# Formaldehyde n→π*: ordinary minimization is fine

Hi Leilani,

Yes, you can run the n→π* singlet without a symmetry constraint on the open pair. In the plot, $\theta$ mixes the two singly occupied orbitals, $a$ and $b$, and the markers are successive downhill steps. These are Hartree–Fock energies in 6-31G, with all other orbitals frozen. Follow the blue triangles from 30°, then compare the salmon circles, which start only 0.1° from the intended ethylene state.

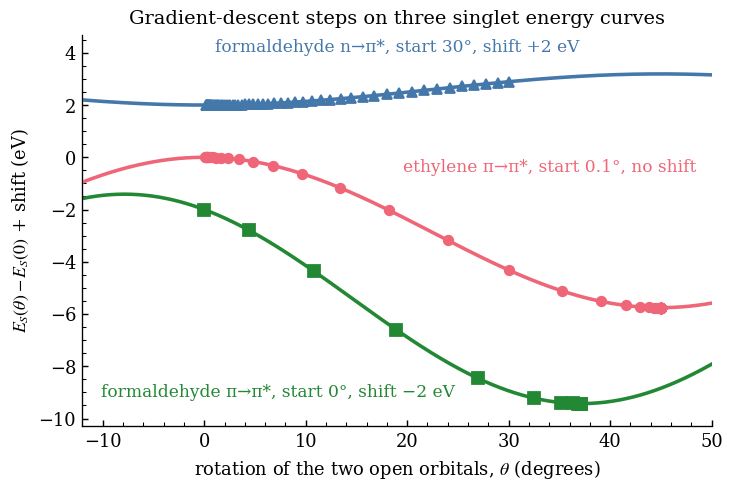

Both curves are flat at 0°, so the gradient there can't tell them apart. What matters is which way they bend:

$$E_S(\theta)-E_S(0)=2(L-K)\sin^2 2\theta$$

$K$ is the self-repulsion of the product density $ab$, and $L$ that of half the density difference, $(a^2-b^2)/2$. At 45° the energy change is $2(L-K)$. The blue curve climbs about 1.2 eV by then, so $L$ exceeds $K$ by about 0.6 eV. Take the same difference on the salmon curve: it has the opposite sign and is nearly five times as large.

The orbital shapes explain this. For two perpendicular p orbitals on one atom, $K=L$ exactly, and the curve would be level. In formaldehyde, the lone pair sits mostly on oxygen, while π* has much of its weight on carbon. That separation shrinks the product and adds a charge shift to the difference, so $L$ wins. In ethylene, π and π* cover the same two carbons almost equally. Their densities nearly cancel in $L$, but their product is positive on one carbon and negative on the other, which makes $K$ large.

So keep your n→π* starting guess on the near side of the blue crest, use a modest step, and it will slide back to 0°. This covers mixing within the open pair only; other orbital rotations need their own check. For ethylene, hold the symmetry. If you add diffuse functions, recompute $K-L$ first, because its sign can change there.

Best,
Tomasz